# Minority-bit signal loss through a floating common array node

In a $4F^2$ DRAM array, bitlines and wordlines both have pitch $2F$ and every crossing holds a cell. One raised wordline therefore connects a cell to every bitline it crosses. If these bitlines all couple to one floating shield electrode, the charge read from each cell moves the shield, and the shield moves every bitline. The problems below derive the signal left to a cell whose bit differs from all the others.

**Model and conventions**

- $N\ge 2$ identical bitlines each have capacitance $C_w$ to the shield. The shield has capacitance $C_n$ to ground.
- All capacitances are linear and positive, except where the limit $C_n\to 0$ is named. There is no direct capacitance between bitlines.
- "Ground" stands for every conductor held at a fixed potential, including the cell plate. The wordline swing injects no charge into bitlines or shield.
- The bitlines float after precharge, the sense amplifiers are still off, and leakage is zero. The access transistors stay on until the charge has settled.
- $v_i$ and $u$ are the changes of the potentials of bitline $i$ and of the shield, counted from the precharged state. The signal is $v_i$, with its sign.

## Problem 1: From a stored voltage to a charge

A bitline with capacitance $C_b$ to ground is precharged to $V_p$. A cell capacitor $C_s$, with its storage node at $V_s$, is then connected to it. Show that the bitline behaves as if it had received a charge $q$ while having a capacitance $C_g$ to ground, and find $q$ and $C_g$.

### Solution

After the access transistor turns on, bitline and storage node form one conductor at potential $V_p+v$. Its total charge equals the sum of the two charges before the connection.

The storage node changes its potential by $V_p+v-V_s$, so the charge on $C_s$ changes by $C_s(V_p+v-V_s)$. The charge on $C_b$ changes by $C_b v$, and the charge on $C_w$ changes by $C_w(v-u)$. The three changes add to zero:

$$C_s(V_p+v-V_s)+C_b v+C_w(v-u)=0 .$$

Moving the known terms to the right gives

$$(C_b+C_s)\,v+C_w(v-u)=C_s(V_s-V_p).$$

This is the charge balance of a bitline with

$$\boxed{C_g=C_b+C_s,\qquad q=C_s(V_s-V_p)}$$

The cell capacitor belongs to $C_g$ because it stays connected. The plate potential has dropped out because it does not change.

If the two stored levels lie symmetrically about $V_p$, the two bit values deliver $+q$ and $-q$.

## Problem 2: How far the shield moves

Bitline $i$ receives the charge $q_i$, for $i=1,\dots,N$. The shield floats, so its net charge does not change. Find $u$ in terms of the total charge $Q=\sum_i q_i$.

### Solution

The charge balances of bitline $i$ and of the shield are

$$q_i=C_g v_i+C_w(v_i-u),\qquad 0=C_n u+C_w\sum_{i=1}^{N}(u-v_i).$$

The first balance gives

$$v_i=\frac{q_i+C_w u}{C_g+C_w},\qquad \sum_i v_i=\frac{Q+N C_w u}{C_g+C_w}.$$

The second reads $(C_n+NC_w)\,u=C_w\sum_i v_i$. Inserting the sum and multiplying by $C_g+C_w$ yields

$$\left[(C_n+NC_w)(C_g+C_w)-NC_w^2\right]u=C_wQ .$$

In the bracket, the product contains $NC_w^2$, which cancels the last term. What remains is

$$D=C_n(C_g+C_w)+N C_g C_w,$$

and therefore

$$\boxed{u=\frac{C_w Q}{D}}$$

The same result can be read as a capacitive divider. Dividing numerator and denominator by $C_g+C_w$ gives

$$u=\frac{\dfrac{C_w}{C_g+C_w}\,Q}{C_n+N\,\dfrac{C_gC_w}{C_g+C_w}} .$$

The denominator is the capacitance that the shield presents to ground: $C_n$ in parallel with $N$ series pairs of $C_w$ and $C_g$. The numerator is the part of the bitline charge that acts on the shield.

The shield responds to the sum of the charges alone. A pattern with equally many $+q$ and $-q$ leaves it at rest.

## Problem 3: The signal on any bitline

Use the shield movement to find $v_i$ for arbitrary charges. Then find the difference between the signals of two bitlines under the same shield.

### Solution

Inserting $u=C_wQ/D$ into the expression for $v_i$ gives

$$\boxed{v_i=\frac{q_i}{C_g+C_w}+\frac{C_w^2}{(C_g+C_w)\,D}\,Q}$$

The first term is the signal under a shield held at fixed potential, because $u=0$ leaves this term alone. The second term is the same for all $N$ bitlines. It has the sign of $Q$, so it shifts every bitline in the direction of the total charge.

Subtracting the signals of bitlines $i$ and $j$ removes the common term:

$$v_i-v_j=\frac{q_i-q_j}{C_g+C_w}.$$

The movement of the shield therefore changes a signal measured against a fixed reference, but not the difference between two identical bitlines under the same shield.

## Problem 4: The minority bit

Let $k$ bitlines receive $+q$ and the remaining $N-k$ receive $-q$, with $q>0$ and $k\ge 1$. Find the signal of a bitline that received $+q$. Which $k$ makes it smallest, and what are the two signals in that case?

### Solution

The total charge is

$$Q=kq-(N-k)q=-(N-2k)\,q .$$

With $q_i=q$, the result of Problem 3 becomes

$$v_+(k)=\frac{q}{C_g+C_w}\left[1-\frac{(N-2k)\,C_w^2}{D}\right].$$

Each additional $+q$ raises the bracket by $2C_w^2/D$. The smallest signal thus belongs to the smallest admissible value, $k=1$, where one bit stands against all others:

$$\boxed{v_{\min}=\frac{q}{C_g+C_w}\left[1-\frac{(N-2)\,C_w^2}{C_n(C_g+C_w)+N C_g C_w}\right]}$$

Define the fractional loss and the fixed-shield signal as

$$\lambda=\frac{(N-2)\,C_w^2}{C_n(C_g+C_w)+N C_g C_w},\qquad V_0=\frac{q}{C_g+C_w}.$$

Then $v_{\min}=V_0(1-\lambda)$. A majority bitline has $q_i=-q$ and the same common term, so

$$v_{\mathrm{maj}}=-V_0(1+\lambda).$$

The majority gains in magnitude what the minority loses. Two checks follow from the formula:

- For $N=2$ the charges cancel, $Q=0$, and the loss vanishes.
- For $C_n\to\infty$ the shield cannot move, and the loss tends to zero.

Reversing the sign of every charge reverses every signal, so a single $-q$ among $+q$ suffers the same fractional loss.

## Problem 5: Can the minority bit be read with the wrong sign?

Treat $N$ as a continuous variable. Show that $\lambda$ grows with $N$, find its limit at fixed $C_n$, and derive the condition under which the minority signal changes sign.

### Solution

Differentiating $\lambda$ with respect to $N$ gives

$$\frac{\partial\lambda}{\partial N}=\frac{C_w^2\left[D-(N-2)C_gC_w\right]}{D^2}=\frac{C_w^2\left[C_n(C_g+C_w)+2C_gC_w\right]}{D^2}>0 .$$

More bitlines under one shield of fixed $C_n$ thus mean a larger loss. As $N\to\infty$, the terms proportional to $N$ decide the quotient:

$$\lambda\to\frac{C_w}{C_g}.$$

Since $\lambda$ increases towards this limit, it stays below $C_w/C_g$ for every finite $N$. If $C_w\le C_g$, then $\lambda<1$ and the minority signal keeps its sign, whatever the values of $N$ and $C_n$.

If $C_w>C_g$, the sign can change. The condition $\lambda>1$ means

$$(N-2)C_w^2>C_n(C_g+C_w)+N C_gC_w .$$

Collecting the terms in $N$ and dividing by the positive factor $C_w(C_w-C_g)$ gives

$$\boxed{N>N^*=\frac{C_n(C_g+C_w)+2C_w^2}{C_w(C_w-C_g)}}$$

At $N=N^*$ the minority signal is zero. Beyond it, the minority bitline moves in the direction of the majority.

## Problem 6: A $4F^2$ array with a floating shield electrode

A model $4F^2$ array has 512 bitlines under one floating shield. The high cell level is 1.0 V, the low level is 0 V, and the bitlines are precharged to 0.5 V. The assumed capacitances are $C_s=$ 6 fF, $C_b=$ 6 fF, $C_w=$ 10 fF and $C_n=$ 1000 fF.

Each sense amplifier compares its bitline with a reference bitline in another array. That array has its own shield and no opened cell, so the reference stays at the precharge voltage. A correct decision requires a signal of at least 80 mV with the correct sign.

1. Find the signals when one cell stores a high level and all others store a low level.
2. Find the smallest $C_n$ that meets the requirement for this pattern.
3. With the original $C_n$, find how many high cells are needed for each of them to meet the requirement.
4. Decide what happens if the shield is brought closer, so that $C_w$ takes the assumed value 20 fF with the other capacitances unchanged.

### Solution

**Part 1: signals.** Problem 1 gives $C_g=$ 12 fF and $q=$ 3 fC. The fixed-shield signal is $V_0=$ 136 mV.

With one high cell, the fractional loss is $\lambda=$ 0.611. The shield moves by $u=-(N-2)C_wq/D=$ −183 mV, and this movement pulls the high bitline down.

The table compares this case with the two limits of $C_n$. For $C_n\to 0$, the loss becomes $\lambda=(N-2)C_w/(NC_g)$.

| Shield | Signal of the single high cell (mV) | Signal of a low cell (mV) |
|---|---:|---:|
| Held at fixed potential, $C_n\to\infty$ | 136 | −136 |
| Floating, with the assumed $C_n$ | 53.0 | −220 |
| Floating, $C_n\to 0$ | 23.2 | −250 |

With the assumed $C_n$, the high cell still moves its bitline in the correct direction, but the signal falls short of the required 80 mV. Under a fixed shield the same cell meets the requirement.

**Part 2: required shield capacitance.** Let $r=V_{\mathrm{req}}/V_0$ be the fraction of the signal that must remain. Here $r=$ 0.587, which lies between 0 and 1. The requirement $1-\lambda\ge r$ is equivalent to

$$D\ge\frac{(N-2)C_w^2}{1-r}.$$

Inserting $D$ and solving for $C_n$ gives

$$C_n\ge\frac{1}{C_g+C_w}\left[\frac{(N-2)C_w^2}{1-r}-N C_gC_w\right].$$

For the model array the bound is 2.82 pF, compared with the assumed 1 pF.

**Part 3: dependence on the data pattern.** For $k$ high cells, the requirement is $v_+(k)\ge rV_0$. With the result of Problem 4 this becomes

$$k\ge\frac12\left[N-\frac{(1-r)D}{C_w^2}\right].$$

The right side equals 83.6, so at least 84 of the 512 cells must be high. With one fewer, every high cell misses the requirement. The same cell can therefore pass or fail according to the data stored along its wordline.

**Part 4: a closer shield.** The new $C_w$ exceeds $C_g$, so Problem 5 allows a change of sign. The threshold is $N^*=$ 205, and the array has more bitlines than that. The formula for $v_{\min}$ now gives −29.7 mV. The bitline of the single high cell moves downwards, so the signal has the wrong sign and the requirement is not met.

With the closer shield, the signal of the single high cell falls through zero at $N^*=$ 205. The plot shows $v_{\min}$ against the number of bitlines $N$ for $C_w=$ 10 fF and 20 fF, with $C_g=$ 12 fF, $C_n=$ 1000 fF and $q=$ 3 fC held fixed. For the smaller $C_w$, the signal also drops below the required 80 mV as $N$ grows, but it keeps its sign.

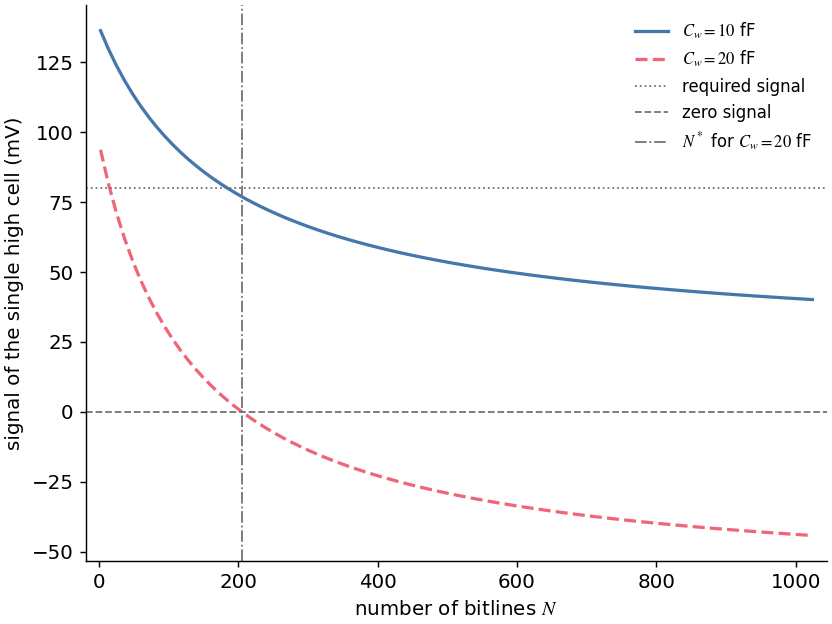

**Two remedies within the model.** Holding the shield at a fixed potential sets $u=0$ and restores the full $q/(C_g+C_w)$. The other remedy moves the reference under the same shield: take a bitline of the same kind whose opened cell stores $V_p$. It receives no charge, and by Problem 3 the difference between a high bitline and this reference is again $q/(C_g+C_w)$, for every data pattern.